# Setting an energy ceiling for a boron pseudopotential

You want to replace the all-electron potential of a boron atom by a norm-conserving pseudopotential in a model of elastic electron scattering. The angular distribution contains an s–p interference term, which depends on the relative phase $\delta_s-\delta_p$. The replacement may change this relative phase by at most 0.1 rad, apart from multiples of $\pi$, which leave the scattering amplitudes unchanged. The candidate ceilings for the electron energy $E$ are 1.0, 1.5 and 2.0 hartree, and the range starts at 0.1 hartree.

The figure compares the all-electron (AE) and pseudopotential (PS) phases channel by channel, with $m\pi$ subtracted for the $m$ core states removed. Both potentials come from a nonrelativistic local-exchange model of the atom. They omit the exchange and polarization response of a real projectile, so the ceiling concerns agreement between the two potentials, not with experiment.

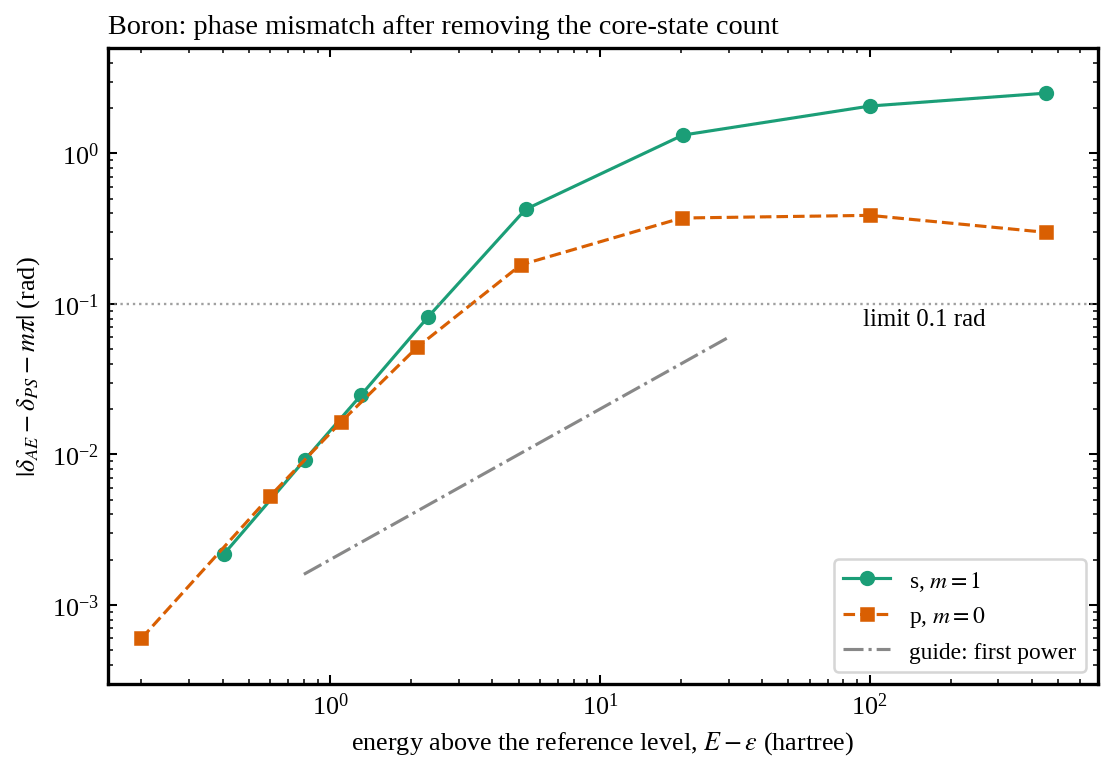

**Place the energies.** The horizontal axis starts from each channel's own reference level: $\varepsilon_s=-0.31$ and $\varepsilon_p=-0.10$ hartree. One electron energy therefore belongs to two positions on the axis, $E+0.31$ on the teal curve and $E+0.10$ on the orange one.

**Combine the channels.** The plot shows magnitudes. The signed mismatch is negative for s and positive for p, so in the difference $\delta_s-\delta_p$ the two magnitudes add:

$$
|\Delta(\delta_s-\delta_p)|=|\Delta_s|+|\Delta_p| .
$$

**Test 2.0 hartree.** Look at the teal marker near 2.3 and the orange one near 2.1. Each lies below the dotted line, so each channel alone meets a 0.1 rad limit. Their sum is about 0.13 rad, and this ceiling fails.

**Test 1.5 hartree.** Read the teal line at 1.8 and the orange line at 1.6, both between markers. Add your two readings: the total should come to about 0.08 rad. Both curves rise with energy up to here, so the lower energies in the range also pass.

**Find the margin in energy.** In this region both curves climb about twice as steeply as the grey first-power guide, so the mismatch grows roughly as $(E-\varepsilon)^2$. Norm conservation is the reason: it matches the logarithmic derivative and its first energy derivative at the reference level, leaving the second order as the first error. The sum can grow by a factor $0.10/0.08=1.25$, which stretches the distance from the reference level by $\sqrt{1.25}\approx1.12$. With a mean distance of 1.7 hartree, that allows another 0.2 hartree.

**Choice:** a ceiling of **1.5 hartree (41 eV)**, with about 0.02 rad to spare in the relative phase. The limit itself would be reached near 1.7 hartree.